Debye scattering equation for N₂ gas: what does the rigid-molecule assumption cost?

Question

I am working through X-ray scattering from a gas of N₂. For a rigid group of atoms averaged over all orientations I get the Debye scattering equation,

I(Q) = Σₘ Σₙ fₘ fₙ* sin(Qrₘₙ)/(Qrₘₙ),

so two identical atoms a distance rₑ apart give I = 2|f|² [1 + sin(Qrₑ)/(Qrₑ)]. But a quantum oscillator has no sharp length, even in its ground state. At which step did I use rigidity? What is the first correction if I drop it, and how large is it for N₂ at room temperature? Can I just multiply the intensity by a Debye–Waller factor, and do the limits at small and large Q survive?

Answer

Rigidity enters when the distribution of each interatomic distance is replaced by a single value. The first correction does two things to the interference term. It damps it by the fraction Q²σ²/2, where σ² is the variance of the bond length, and it changes the distance that appears in the sine. The self-scattering term 2|f|² is untouched, so a factor multiplying the whole intensity is the wrong correction.

1. Premises and notation

X-rays of wavelength λ are scattered through the angle 2θ. The scattering vector is q, with magnitude Q = (4π/λ) sin θ. The intensity I is per molecule, in units of the Thomson intensity of one free electron, polarization factor included. The premises are these.

(a) Each photon is scattered once (first Born approximation).

(b) Different molecules are uncorrelated, so their intensities add outside the transmitted beam.

(c) Each atom is a spherical electron cloud that moves with its nucleus. Its form factor f(Q) is the Fourier transform of that cloud and does not depend on the bond length. Scattering that changes the electronic state is not counted in I.

(d) The detector sums over all final rotational and vibrational states. The energy transfers are so small compared with the photon energy that all these states are assigned the same q.

(e) The gas is in thermal equilibrium at temperature T, with no external field.

(f) The distances within a molecule are fixed.

I keep (a) to (e) and drop (f).

2. Where rigidity enters

With the nuclei at positions Rₘ, the scattering amplitude is

A = Σₘ fₘ exp(i q·Rₘ).

A molecule that starts in the nuclear state α and ends in the state β contributes |⟨β|A|α⟩|². By (d) we sum over β at fixed q, and completeness of the final states gives

Σ_β |⟨β|A|α⟩|² = ⟨α| A*A |α⟩.

The quantity to be averaged over nuclear positions is therefore the intensity A*A. Writing ⟨…⟩ for the combined quantum and thermal average,

I(Q) = Σₘ Σₙ fₘ fₙ* ⟨exp[i q·(Rₘ − Rₙ)]⟩.   (1)

By (e), a separation vector of given length r points in every direction with equal probability. With γ the angle between that vector and q, integrated from 0 to π,

½ ∫ exp(iQr cos γ) sin γ dγ = sin(Qr)/(Qr) ≡ j₀(Qr).   (2)

This step used isotropy and made no use of rigidity. Let Pₘₙ(r) dr be the probability that atoms m and n are between r and r + dr apart. Then

I(Q) = Σₘ Σₙ fₘ fₙ* ∫ Pₘₙ(r) j₀(Qr) dr.   (3)

Premise (f) is the next step: it makes each Pₘₙ a delta function at rₘₙ, which turns (3) into your equation. The terms with m = n have r = 0 in every configuration, so they equal |fₘ|² whether the molecule vibrates or not.

For two identical atoms, (3) reads

I(Q) = 2|f|² [1 + M(Q)],   M(Q) = ⟨j₀(Qr)⟩.   (4)

The rigid value is M = j₀(x), where x = Qrₑ and rₑ is the position of the minimum of the bond potential. We need the difference ΔM = M − j₀(x).

3. The mean and the variance of the bond length

Put r = rₑ + u and expand the bond potential through its cubic term:

V(u) = ½κu² − ½κau³ + …,   κ = μω².   (5)

Here μ is the reduced mass, ω the harmonic angular frequency, and a an inverse length that measures the anharmonicity. For a > 0 the bond is easier to stretch than to compress.

Write the radial wavefunction as χ(r)/r. Then |χ|² is the distribution of r, with the volume factor r² already included, and χ obeys a one-dimensional Schrödinger equation in the potential

U(r) = V + ħ²J(J + 1)/(2μr²),

where J is the rotational quantum number. I take the distribution to be so narrow compared with rₑ that the boundary at r = 0 can be ignored.

At lowest order the motion is harmonic. Level v has ⟨u²⟩ = (2v + 1)ħ/(2μω), and summing over the levels with Boltzmann weights gives

σ² = σ₀² coth[ħω/(2k_BT)],   σ₀² = ħ/(2μω).   (6)

The mean displacement δ = ⟨u⟩ follows from Ehrenfest's theorem: the mean force vanishes in a stationary state, so ⟨dU/dr⟩ = 0. Setting r = rₑ in the centrifugal force and averaging over the states,

κδ − (3/2)κaσ² = 2⟨E_rot⟩/rₑ,

where E_rot = k_BΘ J(J + 1) and Θ = ħ²/(2μrₑ²k_B). For T ≫ Θ the sum over J becomes an integral and ⟨E_rot⟩ = k_BT. Hence

δ = (3/2)aσ² + δ_rot,   δ_rot = 2k_BT/(κrₑ).   (7)

The first term is the stretch caused by the asymmetry of the well, and the second is the centrifugal stretch.

Equation (7) fixes the bookkeeping. The anharmonic stretch is proportional to σ², so it is of the same order as the variance, and a consistent first correction has to contain both. I keep the terms linear in σ² and in δ_rot, and drop their squares and products. At this order ⟨u²⟩ = σ². The third moment vanishes for a harmonic well centred on rₑ; the cubic term and the centrifugal force make it of order aσ⁴ and σ²δ_rot. The fourth moment starts at 3σ⁴. Both moments are therefore dropped.

4. The first correction

Expand j₀(Qr) = j₀(x + Qu) in powers of Qu and average, with primes denoting derivatives with respect to x:

M = j₀(x) + Qδ j₀′(x) + ½Q²σ² j₀″(x) + …

Differentiating sin x/x gives the two identities

j₀′ = (cos x − j₀)/x,   j₀″ = −j₀ − 2j₀′/x.

The second identity splits the variance term into a part proportional to j₀ and a part proportional to j₀′. The latter is −Q(σ²/rₑ) j₀′, and it combines with the term in δ. The result is

ΔM = (s/rₑ)[cos x − j₀(x)] − ½Q²σ² j₀(x),   (8)

with

s = δ − σ²/rₑ = (3/2)aσ² + δ_rot − σ²/rₑ.   (9)

I call the first term of (8) the shift term and the second the damping term. The shift term equals Qs j₀′(x), which is the first-order change in j₀ when rₑ is replaced by the apparent distance

rₐ = rₑ + s.

The damping term vanishes wherever j₀ does. To first order, the zeros of M therefore lie at Qrₐ = π, 2π, 3π, …, and a bond length read from those zeros with the rigid formula is rₐ.

By (9), this distance is shorter than the mean length rₑ + δ by σ²/rₑ. That difference comes from the factor 1/r in sin(Qr)/(Qr), which gives short bonds more weight than long ones. Indeed,

⟨1/r⟩ = (1/rₑ)(1 − δ/rₑ + σ²/rₑ² + …),

so rₐ = 1/⟨1/r⟩ to first order: the apparent distance is the harmonic mean of the bond length.

For a Gaussian distribution of u, the average of exp(iQu) is exp(iQδ − Q²σ²/2). Writing the damping in this exponential form gives

M ≈ exp(−Q²σ²/2) j₀(Qrₐ),   (10)

whose first-order expansion is (8). So there is a factor of Debye–Waller form. It multiplies the interference term, it contains the variance of the distance between the two atoms, and it comes with the replacement of rₑ by rₐ.

Finally, divide by the rigid intensity. The form factor cancels, and the relative correction is

ΔI/I = ΔM/[1 + j₀(x)].   (11)

5. The size of the correction for a model of N₂

Take two atoms of mass 14 amu each, at T = 300 K. For the bond I assume three round parameters: rₑ = 1.1 Å, a harmonic wavenumber ω/(2πc) = 2400 cm⁻¹, and a = 2.5 Å⁻¹. All the numbers below belong to this model.

With X-rays of wavelength 0.5 Å, Q extends to 4π/λ = 25.1 Å⁻¹; I use values up to 20 Å⁻¹. The vibrational quantum is ħω = 0.298 eV, which is the fraction 1.2 × 10⁻⁵ of the photon energy, as premise (d) requires.

The force constant is κ = 2380 N/m, and (6) gives

σ = 0.0317 Å,

or 2.9 % of rₑ. Since ħω/(k_BT) = 11.5, the coth factor exceeds 1 by just 2.0 × 10⁻⁵. The width is zero-point motion, and cooling the gas does not remove it.

The rotational temperature is Θ = 2.86 K. Summing over even J alone, or over odd J alone, gives a mean rotational energy that differs from k_BT by at most 0.32 %. The nuclear-spin weights of the two sets of levels therefore do not affect δ_rot at that accuracy.

The three contributions to s in (9) are:

anharmonic stretch, (3/2)aσ² = 0.00376 Å
centrifugal stretch, δ_rot = 3.17 × 10⁻⁴ Å
weighting by 1/r, −σ²/rₑ = −9.12 × 10⁻⁴ Å

Their sum is s = 0.00317 Å, so the apparent distance is rₐ = 1.1032 Å, which is 0.29 % longer than rₑ. The anharmonic stretch is the largest contribution and decides the sign. With a = 0 the same formula would give s = −6.0 × 10⁻⁴ Å, an apparent shortening.

Equations (8) and (11) now give the following values. The two terms of (8) are multiplied by 10³.

Q (Å⁻¹) | j₀(x) | Q²σ²/2 (%) | shift term | damping term | ΔI/I (%)
2 | 0.3675 | 0.20 | -2.75 | -0.74 | -0.26
5 | -0.1283 | 1.25 | 2.41 | 1.61 | 0.46
10 | -0.0909 | 5.02 | 0.27 | 4.56 | 0.53
15 | -0.0431 | 11.29 | -1.90 | 4.87 | 0.31
20 | -0.0004 | 20.07 | -2.88 | 0.08 | -0.28

The fractional damping of the oscillation reaches about a fifth in the last row, yet the largest change of the total intensity in any row is 0.53 %. The two facts fit together because the oscillation itself has the envelope 1/(Qrₑ). A fractional damping that grows as Q² then changes M by an amount whose envelope, Qσ²/(2rₑ), grows linearly in Q.

We can also bound the first-order correction between the rows. We have |cos x − j₀| ≤ 2 and |j₀| ≤ 1/x. Also, j₀ is non-negative up to x = π, so 1 + j₀ ≥ 1 − 1/π. Therefore

|ΔI/I| ≤ (2|s| + Qσ²/2)/[rₑ(1 − 1/π)],

which is at most 2.2 % for Q up to 20 Å⁻¹.

For x ≫ 1 the shift term oscillates as cos x with amplitude s/rₑ, while the damping term oscillates as −sin x with amplitude Qσ²/(2rₑ). The two amplitudes are equal at

Q = 2s/σ² = 6.3 Å⁻¹.

The first two rows lie below this value, and in both the shift term is the larger one. Damping the interference term while leaving the distance at rₑ would miss most of the correction there.

The relative correction ΔI/I of (11) is plotted against Q for the model at T = 300 K, together with the parts that come from the shift term (s = 0.00317 Å) and the damping term (σ = 0.0317 Å). The shift part oscillates with a nearly constant amplitude, while the amplitude of the damping part grows roughly linearly and overtakes it near the marked value Q = 6.3 Å⁻¹. Their sum changes sign repeatedly and stays below 1 % in magnitude up to 20 Å⁻¹.

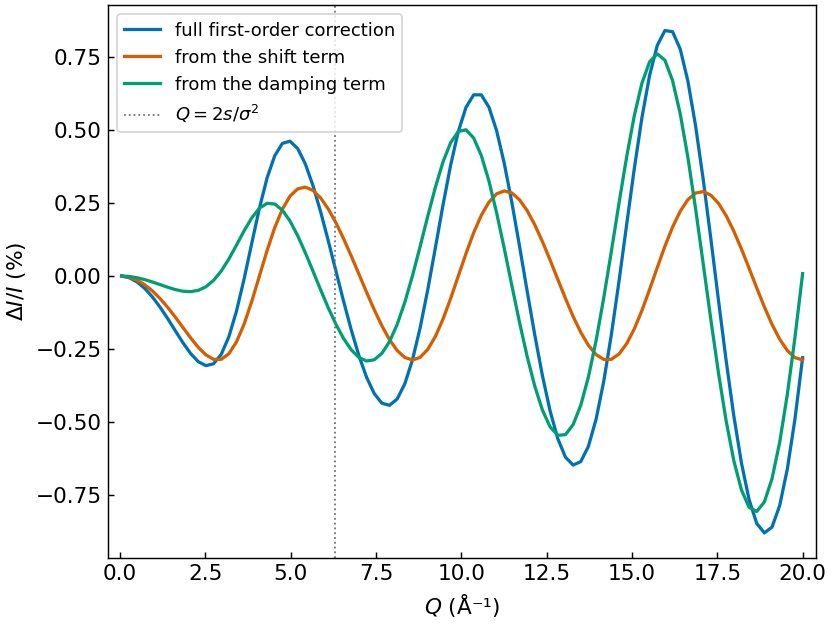

Multiplying the whole intensity by exp(−Q²σ²/2) fails in a different way. At Q = 10 Å⁻¹ it would lower I by about 5 %, whereas (11) raises I by 0.53 %. At that Q the interference term is negative, and damping it fills in a minimum of I/|f|².

6. A check that does not expand in u

The Morse potential

V(u) = [κ/(2a²)] [1 − exp(−au)]²

has the expansion (5), and its ground state for J = 0 can be written down. With y = au and N = 1/(a²σ₀²), the Hamiltonian in units of ħω is

−(1/N) d²/dy² + (N/4)[1 − exp(−y)]².

Substitution shows that the nodeless function

χ ∝ exp[−(N − 1)y/2 − (N/2) exp(−y)]

is an eigenfunction with eigenvalue 1/2 − 1/(4N). In the model N = 159. Numerical integration over |χ|² gives a mean displacement of 0.00378 Å, against (3/2)aσ₀² = 0.00376 Å from (7). It gives a standard deviation of 0.0318 Å, against σ₀ = 0.0317 Å.

Integrating j₀(Qr) over the same normalized distribution gives ΔM without a Taylor expansion. To compare like with like, I evaluate (8) and (10) for this state too, with σ = σ₀ and δ_rot = 0. The entries are 10³ΔM.

Q (Å⁻¹) | Morse integral | from (8) | from (10)
2 | -3.22 | -3.21 | -3.21
5 | 3.76 | 3.78 | 3.75
10 | 4.75 | 4.81 | 4.72
15 | 3.20 | 3.16 | 3.12
20 | -1.92 | -2.51 | -2.04

In the first four rows, the largest error of (8) is 1.2 % of the correction. In the last row Qσ₀ = 0.63, and x lies close to a zero of j₀, so the shift term dominates. Equation (8) leaves that term undamped, because the product of shift and damping is of second order. It is off by 31 % of the correction there. Equation (10) includes that product and is off by 6.3 %.

If (8) contains all the first-order terms, its relative error must vanish as σ₀² goes to zero at fixed a, rₑ and Q. At Q = 10 Å⁻¹, dividing σ₀² by 100 lowers that error from 1.2 % to 0.011 %.

7. The limits at small and large Q

At Q = 0 we have j₀ = 1 for every r, and each distribution in (3) is normalized. Thus I(0) = |Σₘ fₘ(0)|², which is 4|f(0)|² here, with or without vibration.

At large Q, the inequality |sin(Qr)| ≤ 1 gives |M| ≤ ⟨1/r⟩/Q. The ratio of I to Σₘ |fₘ(Q)|² = 2|f(Q)|² therefore still tends to 1.

At small Q, expanding (2) gives M = 1 − Q²⟨r²⟩/6 + …. The same expansion applied to the electron cloud gives f(Q) = f(0)(1 − Q²ρ²/6 + …), where ρ² is the mean-square radius of one atom's cloud. Inserting both into (4),

I(Q)/I(0) = 1 − Q²Rg²/3 + …,   Rg² = ρ² + ⟨r²⟩/4.

The Guinier form survives, with Rg the radius of gyration of the molecule's electrons averaged over the nuclear motion. To first order ⟨r²⟩ = rₑ² + 2rₑδ + σ², so dropping rigidity increases Rg² by

(2rₑδ + σ²)/4 = 0.00249 Å².

In the model this is 0.82 % of the rigid nuclear contribution rₑ²/4, and a smaller fraction of the full Rg², which also contains ρ².

The forms of these three limits follow from premises (a) to (e). The correction (8), with s given by (9), needs in addition T ≫ Θ and small values of σ/rₑ, aσ and Qσ, and of δ_rot compared with each of rₑ, 1/a and 1/Q.